\section*{Optimal burn-in time for a weak subpopulation}

A lot contains a fraction $p$ of weak units, with $0<p<1$. A weak unit has the constant failure rate $h>0$ at the use temperature. The remaining units are strong: they fail neither in burn-in nor in the field mission of length $M>0$. Burn-in lasts a time $t\ge 0$ and multiplies the failure rate of weak units by $A>0$. The test after burn-in removes every failed unit, and all other units are shipped. Times are in hours and costs in one common cost unit. The symbol $\ln$ is the natural logarithm.

\subsection*{Problem 1: The fate of a weak unit}

(a) Find the probability that a weak unit fails in burn-in, and the probability that it survives burn-in and then fails in the mission. (b) Express $A$ through the temperatures if the failure rate follows the Arrhenius law with activation energy $E_a$.

\textbf{Solution.} (a) In burn-in the failure rate is $Ah$, so the probability $S$ of being alive obeys $dS/dt=-AhS$ with $S(0)=1$. Hence
\begin{equation}
S(t)=e^{-Aht},\qquad P_{\mathrm{burn}}=1-e^{-Aht}.
\label{eq:burn}
\end{equation}
A survivor enters the field with the rate $h$, which does not depend on its age. It fails within the mission with probability
\begin{equation}
F=\int_0^M h\,e^{-hs}\,ds=1-e^{-hM}.
\label{eq:F}
\end{equation}
The probability of surviving burn-in and failing in the field is the product
\begin{equation}
P_{\mathrm{field}}=e^{-Aht}\,F .
\label{eq:field}
\end{equation}

(b) The Arrhenius law makes the rate at absolute temperature $T$ proportional to $e^{-E_a/(k_BT)}$, where $k_B$ is the Boltzmann constant. The ratio of the rates at the burn-in temperature $T_b$ and the use temperature $T_u$ is
\begin{equation}
A=\exp\!\left[\frac{E_a}{k_B}\left(\frac1{T_u}-\frac1{T_b}\right)\right].
\label{eq:A}
\end{equation}

\subsection*{Problem 2: Escapes among shipped units}

Find the probability $q(t)$ that a shipped unit fails in the mission, and show that it falls as $t$ grows.

\textbf{Solution.} Per unit started, the shipped fraction consists of the strong units, $1-p$, and the weak survivors, $pe^{-Aht}$. By \eqref{eq:field}, the fraction that is shipped and fails in the field is $pe^{-Aht}F$. The conditional probability is their ratio:
\begin{equation}
q(t)=\frac{p\,e^{-Aht}F}{1-p+p\,e^{-Aht}}
=\frac{pF}{p+(1-p)\,e^{Aht}} .
\label{eq:q}
\end{equation}
In the last form $t$ enters through a growing term of the denominator, so $q$ falls with $t$. Its value without burn-in is $q(0)=pF$.

\subsection*{Problem 3: Expected cost per unit started}

Each unit started is charged $c_b>0$ per hour for the full burn-in time, whether or not it fails on the way. A failure in burn-in costs $c_r\ge0$, and a failure in the field costs $c_f\ge0$. Find the expected cost $C(t)$ per unit started.

\textbf{Solution.} The burn-in charge is $c_bt$. A unit is weak with probability $p$, and \eqref{eq:burn} and \eqref{eq:field} then give the probabilities of the two failure costs:
\begin{equation}
C(t)=c_bt+p\,c_r\left(1-e^{-Aht}\right)+p\,c_f\,F\,e^{-Aht}.
\label{eq:C}
\end{equation}
Define the expected gain from catching one weak unit before shipment,
\begin{equation}
D=c_fF-c_r=c_f\left(1-e^{-hM}\right)-c_r .
\label{eq:D}
\end{equation}
Collecting the exponentials gives
\begin{equation}
C(t)=c_bt+p\,c_r+p\,D\,e^{-Aht}.
\label{eq:C2}
\end{equation}
The field cost enters $D$ with the factor $F$, because a weak unit that outlives the mission causes no field cost.

\subsection*{Problem 4: The optimal time}

Find the time $t^*\ge0$ that minimises $C(t)$. Treat every sign of $D$.

\textbf{Solution.} Differentiating \eqref{eq:C2} and defining a dimensionless number $x$ gives
\begin{equation}
C'(t)=c_b-AhpD\,e^{-Aht}=c_b\left(1-x\,e^{-Aht}\right),
\qquad x=\frac{AhpD}{c_b}.
\label{eq:slope}
\end{equation}
At the start of burn-in, $x$ is the rate at which expected gain accrues, divided by the rate at which burn-in costs accrue.

\emph{Case $x\le1$.} This includes $D\le0$. For $t>0$ the product $xe^{-Aht}$ is below 1, so $C'(t)>0$. The cost rises from the start, and $t^*=0$.

\emph{Case $x>1$.} Now $D>0$, and $C'(t)$ increases strictly with $t$. It is negative at $t=0$ and tends to $c_b>0$ at large $t$. It therefore has one zero, which is the minimum of $C$. Setting $xe^{-Aht}=1$ yields
\begin{equation}
t^*=\frac{\ln x}{Ah}
=\frac1{Ah}\ln\frac{Ahp\left[c_f\left(1-e^{-hM}\right)-c_r\right]}{c_b}.
\label{eq:topt}
\end{equation}
The complete rule is \eqref{eq:topt} for $x>1$ and $t^*=0$ for $x\le1$.

\subsection*{Problem 5: What the optimum implies}

Let $x>1$. Find (a) the number of weak units shipped per unit started at $t^*$, (b) the saving over no burn-in, (c) the extra cost of burning in for $t^*+\delta$ instead of $t^*$, with $t^*+\delta\ge0$, and (d) the direction in which $t^*$ and the saving move when $A$ rises with all other parameters fixed.

\textbf{Solution.} (a) Since $e^{-Aht^*}=1/x$, the number is
\begin{equation}
p\,e^{-Aht^*}=\frac px=\frac{c_b}{AhD}\equiv p_0 .
\label{eq:p0}
\end{equation}
It does not contain $p$. A lot with more weak units is burned in longer, down to the same remainder. The condition $x>1$ is equivalent to $p>p_0$, so $p_0$ is also the weak fraction above which burn-in pays.

(b) From \eqref{eq:C2}, with $pD=c_bx/(Ah)$,
\begin{equation}
G=C(0)-C(t^*)=pD\left(1-\frac1x\right)-c_bt^*
=\frac{c_b}{Ah}\left(x-1-\ln x\right).
\label{eq:G}
\end{equation}
This is positive for $x>1$. If starting burn-in also carries a fixed charge per unit, burn-in pays when $G$ exceeds that charge.

(c) At $t^*$ the exponential term of \eqref{eq:C2} equals $pD/x=c_b/(Ah)$. Hence
\begin{equation}
C(t^*+\delta)-C(t^*)=c_b\,\delta-\frac{c_b}{Ah}\left(1-e^{-Ah\delta}\right).
\label{eq:pen}
\end{equation}

(d) When $A$ varies, $x$ is proportional to $A$. Replacing $Ah$ by $c_bx/(pD)$ in \eqref{eq:topt} and \eqref{eq:G} gives
\begin{equation}
t^*=\frac{pD}{c_b}\,\frac{\ln x}{x},\qquad
G=pD\left(1-\frac{1+\ln x}{x}\right),
\end{equation}
with the derivatives
\begin{equation}
\frac{dt^*}{dx}=\frac{pD}{c_b}\,\frac{1-\ln x}{x^2},\qquad
\frac{dG}{dx}=pD\,\frac{\ln x}{x^2}.
\label{eq:dx}
\end{equation}
The saving grows with $A$ throughout $x>1$. The optimal time grows for $1<x<e$ and shrinks for $x>e$. Near the threshold, stronger acceleration makes a longer burn-in worthwhile. Beyond $x=e$, it finishes the task sooner.

\subsection*{Problem 6: A microcontroller burned in at 125 $^\circ$C}

A model automotive microcontroller has a die temperature of 55 $^\circ$C in use and 125 $^\circ$C in burn-in. Its mission is 8000 operating hours. The costs are $c_b=$ 0.01 per hour, $c_r=$ 5 and $c_f=$ 500. The assumed model parameters are $E_a=$ 0.7 eV, $h=$ 0.0005 per hour and $p=$ 0.002. Find (a) the optimal burn-in time, (b) the escapes and the saving, (c) the better of two oven schedules of 24 and 48 hours, and (d) the optimum for an oven that brings the die to 105 $^\circ$C at the same hourly charge.

\textbf{Solution.} (a) The absolute temperatures are $T_u=$ 328.15 K and $T_b=$ 398.15 K. Equation \eqref{eq:A} gives $A=$ 77.6, so a weak unit fails in burn-in at the rate $Ah=$ 0.0388 per hour. From \eqref{eq:F} and \eqref{eq:D}, $F=$ 0.982 and $D=$ 486. Then \eqref{eq:slope} gives $x=$ 3.77, which exceeds 1, and \eqref{eq:topt} applies:
\begin{equation}
t^*=\frac{\ln x}{Ah}=34.2\ \text{hours}.
\end{equation}

(b) By \eqref{eq:q}, the probability that a shipped unit fails in the mission falls from 0.196 percent without burn-in to 0.0521 percent at $t^*$. The expected cost per unit started falls from 0.982 to 0.610, a saving of $G=$ 0.372. By \eqref{eq:p0}, burn-in pays in this model when the weak fraction exceeds 0.0530 percent.

(c) The deviations from $t^*$ are $\delta=$ −10.2 hours and $\delta=$ 13.8 hours. Equation \eqref{eq:pen} gives extra costs of 0.0231 for the 24-hour schedule and 0.0312 for the 48-hour schedule. The 24-hour schedule is the cheaper one.

(d) At 105 $^\circ$C the same steps give:

\begin{center}
\begin{tabular}{lcc}
Die temperature in burn-in & 125 $^\circ$C & 105 $^\circ$C \\
\hline
Acceleration $A$ & 77.6 & 26.4 \\
Ratio $x$ & 3.77 & 1.28 \\
Optimal time $t^*$ (hours) & 34.2 & 18.8 \\
Saving $G$ per unit started & 0.372 & 0.0255 \\
\end{tabular}
\end{center}

The cooler oven has the shorter optimal time and the smaller saving. By \eqref{eq:slope}, its marginal gain starts at 1.28 times the hourly charge and falls to that charge after 18.8 hours. At 125 $^\circ$C the ratio lies above $e$, so by \eqref{eq:dx} a further rise in acceleration would shorten the optimal burn-in.

How does the optimal burn-in time change with the die temperature in burn-in? The plot shows $t^*$ for a use temperature of 55 $^\circ$C, with the mission, the costs, $E_a$, $h$ and $p$ held at the values of this problem. The optimal time is zero up to the threshold $x=1$, rises to a maximum at $x=e$, near 119 $^\circ$C, and then falls, so the two ovens lie on opposite sides of the maximum.

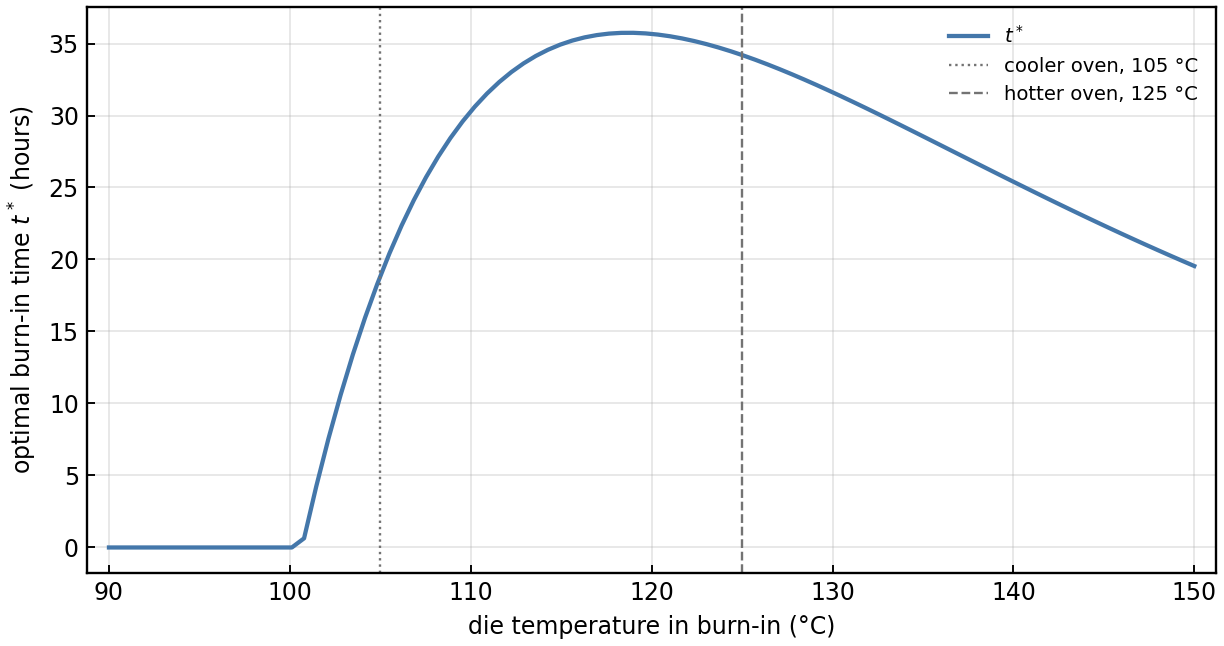

